**Student:** A spin at the surface of a film has fewer neighbours than one inside, so the magnetisation should vary with depth. How can mean-field theory give one transition temperature for that?

**Lecturer:** By giving each layer its own magnetisation. Take Ising spins $s_i=\pm1$ in zero field, with

$$H=-\sum_{\langle ij\rangle}J_{ij}s_is_j ,$$

each nearest-neighbour pair counted once. The film has $L$ infinite layers, a distance $d$ apart. A site has $z_0$ neighbours in its own layer and $z_1$ in each adjacent layer, so $z=z_0+2z_1$ in the interior. For a simple cubic (100) film with lattice constant $a$, we have $z_0=4$, $z_1=1$ and $d=a$.

Bonds lying within a surface layer have strength $J(1+\Delta)$, with $\Delta>-1$. All other bonds, including those from the surface to the second layer, have strength $J>0$.

**Student:** And what does "mean field" mean here?

**Lecturer:** By the Gibbs–Bogoliubov inequality, $\langle H\rangle-TS$ evaluated with any trial distribution is an upper bound on the free energy. We minimise it over distributions of independent spins whose mean $m_n$ depends on the layer index $n$ alone. Every transition temperature below refers to this minimisation.

Per site of a layer there are $z_0/2$ bonds within the layer and $z_1$ bonds to the next one. Independent spins give $\langle s_is_j\rangle=\langle s_i\rangle\langle s_j\rangle$, and a spin takes the values $\pm1$ with probabilities $(1\pm m_n)/2$. The trial free energy per surface site is therefore

$$f=-\tfrac12\,\mathbf m^{T}K\,\mathbf m+k_BT\sum_n\varphi(m_n),$$

$$\varphi(m)=\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}.$$

The symmetric matrix $K$ has $K_{n,n\pm1}=z_1J$. Its diagonal entries are $z_0J$ inside and $z_0J(1+\Delta)$ at a surface, and the rest are zero. Since $\varphi'(m)=\operatorname{artanh}m$, setting $\partial f/\partial m_n=0$ gives

$$m_n=\tanh\frac{(K\mathbf m)_n}{k_BT}.\tag{1}$$

**Student:** Now you will linearise. But that could miss a jump to a large magnetisation at some higher temperature.

**Lecturer:** We can exclude that. We have $\varphi'(0)=0$ and $\varphi''(m)=1/(1-m^2)\ge1$, so $\varphi(m)\ge\varphi(0)+m^2/2$. For profiles of any amplitude,

$$f(\mathbf m)-f(0)\ge\tfrac12\,\mathbf m^{T}(k_BT-K)\,\mathbf m .\tag{2}$$

Let $\Lambda$ be the largest eigenvalue of $K$. If $k_BT>\Lambda$, the right side is positive for every nonzero profile, and $\mathbf m=0$ is the global minimum. If $k_BT<\Lambda$, take $\mathbf m$ to be a small number $\epsilon$ times the normalised eigenvector. Then $f-f(0)=\tfrac12(k_BT-\Lambda)\epsilon^2+O(\epsilon^4)$, which is negative, so the minimum is magnetised. Hence

$$k_BT_c=\Lambda .$$

One eigenvalue gives one transition temperature for all the layers, and its eigenvector gives the profile along which the instability sets in.

**Student:** Then find it for $\Delta=0$. The surface rows still differ from the others, because they lack a neighbour.

**Lecturer:** Add two fictitious layers with $m_0=m_{L+1}=0$. Every row of the eigenvalue problem, which is equation (1) linearised, then reads

$$k_BT\,m_n=z_0J\,m_n+z_1J\,(m_{n-1}+m_{n+1}).\tag{3}$$

Try $m_n=\sin qn$, which vanishes at $n=0$. Because $\sin q(n-1)+\sin q(n+1)=2\cos q\,\sin qn$, it solves (3) with

$$k_BT=z_0J+2z_1J\cos q .\tag{4}$$

The condition at $n=L+1$ requires $q=p\pi/(L+1)$. The values $p=1,\dots,L$ give $L$ distinct eigenvalues, so we have them all, and $p=1$ gives the largest:

$$k_BT_c(L)=z_0J+2z_1J\cos\frac{\pi}{L+1}.\tag{5}$$

For the simple cubic (100) film this is

$$\boxed{k_BT_c(L)=4J+2J\cos\frac{\pi}{L+1}}$$

**Student:** I distrust that. A fraction of order $1/L$ of the bonds is missing, so the shift should go as $1/L$.

**Lecturer:** Your count gives every layer the same weight, as a uniform profile would. In the sine profile the surface amplitude is $\sin[\pi/(L+1)]$, itself of order $1/L$, so the missing bonds carry little weight. Let the formula decide. As $L\to\infty$, equation (5) gives the bulk temperature $k_BT_b=zJ$. With $1-\cos q=2\sin^2(q/2)$,

$$1-\frac{T_c(L)}{T_b}=\frac{4z_1}{z}\sin^2\frac{\pi}{2(L+1)}\simeq\frac{z_1}{z}\,\frac{\pi^2}{(L+1)^2},\tag{6}$$

where the last form is the leading term at large $L$. The shift falls as $L^{-2}$, and for the simple cubic film it approaches $\pi^2/(6L^2)$.

**Student:** That trick needed $\Delta=0$. What becomes of the fictitious layer when the surface bonds are different?

**Lecturer:** It takes another value. Consider a half-space, $n=1,2,\dots$, whose first row is

$$k_BT\,m_1=z_0J(1+\Delta)\,m_1+z_1J\,m_2 .$$

This has the form (3) provided that $z_1Jm_0=z_0J\Delta\,m_1$, that is,

$$m_0=g\,m_1,\qquad g=\frac{z_0\Delta}{z_1}.\tag{7}$$

A surface spin gains the coupling $z_0J\Delta$ within its layer and loses $z_1J$ to the absent layer; $g$ is the ratio of gain to loss.

At $T=T_b$, equation (3) becomes $m_{n+1}-2m_n+m_{n-1}=0$, so the profile is a straight line. By (7) its step per layer is $m_1-m_0=(1-g)m_1$. Measure the depth $x=(n-1)d$ from the surface layer. Then

$$m(x)=m_1\left(1+\frac{x}{\lambda}\right),\qquad\lambda=\frac{d}{1-g}.\tag{8}$$

The line extrapolates to zero at $x=-\lambda$, and $\lambda$ is called the extrapolation length. For the simple cubic (100) surface,

$$\boxed{\lambda=\frac{a}{1-4\Delta}}$$

**Student:** A line that grows without limit cannot be a magnetisation, since $|m_n|\le1$.

**Lecturer:** It is a solution of the linear equation, and we use it to express (7) as a length: $(m_1-m_0)/d=m_1/\lambda$. To see what that length does, return to a film with $L\ge2$ and both surfaces modified, so that $m_0=gm_1$ and $m_{L+1}=gm_L$. The symmetric profile $m_n=\cos[q(n-\tfrac{L+1}{2})]$ obeys (3) and (4), and it meets both conditions if

$$\cos\frac{q(L+1)}{2}=g\cos\frac{q(L-1)}{2}.\tag{9}$$

For $0\le g<1$, the left side minus the right is positive at $q=0$ and is not positive at $q=\pi/(L+1)$. There is thus a root in that interval, and its profile is positive in every layer. The matrix $K$ has non-negative entries and connects all layers, so by the Perron–Frobenius theorem a positive eigenvector belongs to the largest eigenvalue. This root, put into (4), gives $T_c$.

Write $u=q(L-1)/2$ and expand $\cos(u+q)$ in (9). The result is $\cot u=\sin q/(\cos q-g)$. At fixed $g$ and large $L$ the root $q$ is small, so $\pi/2-u=q\lambda/d+O(q^3)$. Solving for $q$ and expanding (4) gives

$$q\simeq\frac{\pi d}{(L-1)d+2\lambda},\qquad 1-\frac{T_c}{T_b}\simeq\frac{z_1}{z}\left[\frac{\pi d}{(L-1)d+2\lambda}\right]^2.\tag{10}$$

The profile is half a wave that extends a distance $\lambda$ beyond each surface layer. For $\Delta=0$ we have $\lambda=d$ and recover (6).

**Student:** But $\lambda$ diverges at $g=1$ and is negative beyond. That looks like a breakdown.

**Lecturer:** It marks the ordering threshold of the surface. In the half-space, take profiles with finite $\sum m_n^2$, so that $f-f(0)$ is finite and our two stability arguments carry over. Collecting squares gives

$$\mathbf m^{T}(k_BT_b-K)\,\mathbf m=z_1J\left[\sum_{n\ge1}(m_{n+1}-m_n)^2+(1-g)\,m_1^2\right].$$

For $g\le1$ this is non-negative, so by (2) nothing orders above $T_b$.

For $g>1$, try $m_n=m_1e^{-\kappa(n-1)}$. Condition (7) demands $e^{\kappa}=g$, so $\kappa>0$ and the profile decays over the depth $d/\ln g$. Equation (3) then gives the temperature

$$k_BT_s=z_0J+z_1J\left(g+\frac1g\right),\qquad k_B(T_s-T_b)=z_1J\,\frac{(g-1)^2}{g}>0.\tag{11}$$

**Student:** You guessed that profile. Another might become unstable first.

**Lecturer:** Collect squares once more, now at $T_s$:

$$\mathbf m^{T}(k_BT_s-K)\,\mathbf m=\frac{z_1J}{g}\sum_{n\ge1}(g\,m_{n+1}-m_n)^2\ge0 .$$

By (2), no profile lowers the free energy above $T_s$, while the exponential lowers it below $T_s$. Between $T_b$ and $T_s$ the surface is therefore ordered although the bulk is not. The condition is $g>1$, or $\Delta>z_1/z_0$. For the simple cubic (100) surface,

$$\boxed{T_s>T_b\ \text{ for }\ \Delta>\tfrac14,\qquad k_BT_s=4J+J\left(4\Delta+\frac{1}{4\Delta}\right)}$$

A film has the same threshold. At $g=1$, equation (9) is solved by $q=0$, so $T_c=T_b$ for every $L\ge2$. For $g>1$, put $q=i\kappa$:

$$\frac{\cosh[\kappa(L+1)/2]}{\cosh[\kappa(L-1)/2]}=g,\qquad k_BT_c=z_0J+2z_1J\cosh\kappa .\tag{12}$$

The ratio starts from 1 at $\kappa=0$ and grows without bound, so a root exists. Its profile is again positive, and $T_c>T_b$.

**Student:** Then give me numbers for EuO films a few nanometres thick. But EuO has the rock-salt structure, and its europium sites do not form a simple cubic lattice.

**Lecturer:** That is why we kept $z_0$ and $z_1$. The cation sites of rock salt form a face-centred cubic lattice, with neighbours at $(a/2)(\pm1,\pm1,0)$ and permutations. For (100) layers this gives $z_0=4$, $z_1=4$ and $d=a/2$, so

$$k_BT_c(L)=4J+8J\cos\frac{\pi}{L+1}\quad(\Delta=0),\qquad k_BT_b=12J,\qquad g=\Delta .$$

The compiled values are $a=$ 5.144 Å (Söllinger 2010) and a Curie temperature of 69.3 K (arXiv:1003.2039). We assume Ising spins on the europium sites, nearest-neighbour coupling and the bulk spacing throughout the film. We also fix $J$ by setting $T_b$ equal to that Curie temperature. Then $d=$ 0.257 nm and $J=$ 0.498 meV.

Besides $\Delta=0$, take the assumed values $\Delta=$ 0.5 and $\Delta=$ 1.5. The temperatures below belong to this model and follow from (5), from (9) with (4), and from (12), respectively.

| $L$ | Thickness $Ld$ (nm) | $T_c$ (K), $\Delta=0$ | $T_c$ (K), $\Delta=$ 0.5 | $T_c$ (K), $\Delta=$ 1.5 |
|---|---|---|---|---|
| 8 | 2.06 | 66.51 | 67.38 | 73.69 |
| 12 | 3.09 | 67.96 | 68.28 | 73.27 |
| 16 | 4.12 | 68.51 | 68.67 | 73.17 |

**Student:** The value $\Delta=$ 0.5 exceeds $1/4$, yet those films order below $T_b$.

**Lecturer:** On this lattice a surface spin loses four neighbours, so the threshold is $\Delta=1$. At $\Delta=$ 0.5 the extrapolation length is still positive, $\lambda=$ 0.514 nm. For $L=$ 12, equation (10) gives a shift of 1.01 K below $T_b$, against 1.02 K from the root of (9).

At $\Delta=$ 1.5 the threshold is passed and $\lambda=$ −0.514 nm. By (11) the half-space orders at $T_s=$ 73.15 K, with a profile that decays over 0.634 nm. The three films in the last column lie above $T_s$, and the thicker the film, the closer it comes to that temperature.

The transition temperature of the EuO model is plotted against $\Delta$ for films of 8, 12 and 16 layers at fixed $J=$ 0.498 meV, together with that of the half-space, which is $T_b$ up to the threshold and $T_s$ beyond it. All the curves meet at $\Delta=1$, where $T_c=T_b=$ 69.3 K whatever the thickness. Below the threshold the thinnest film has the lowest $T_c$, and above it the highest.

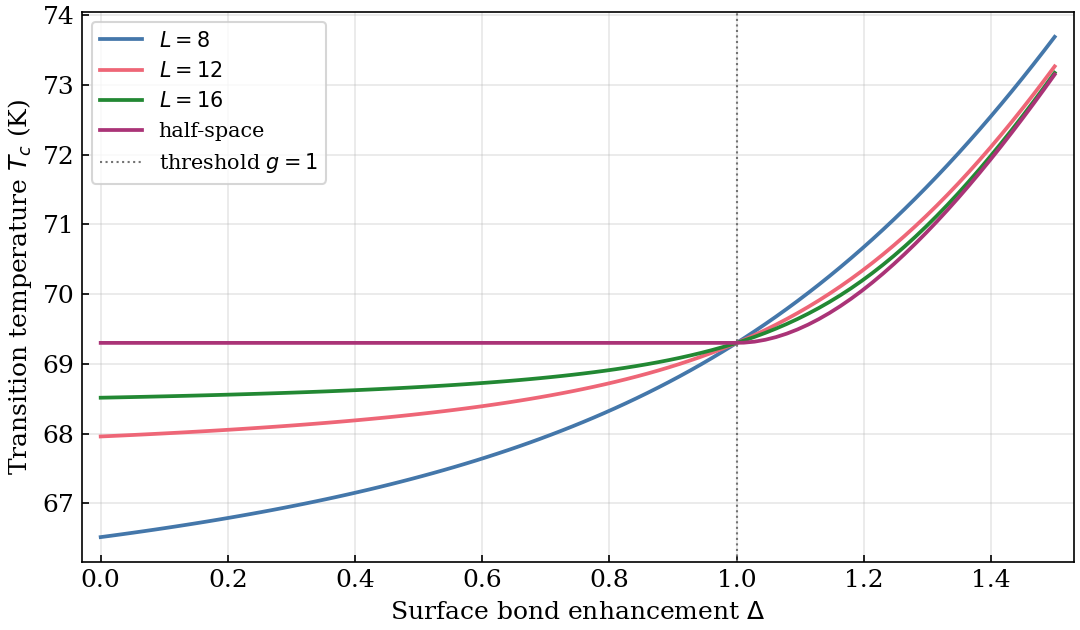

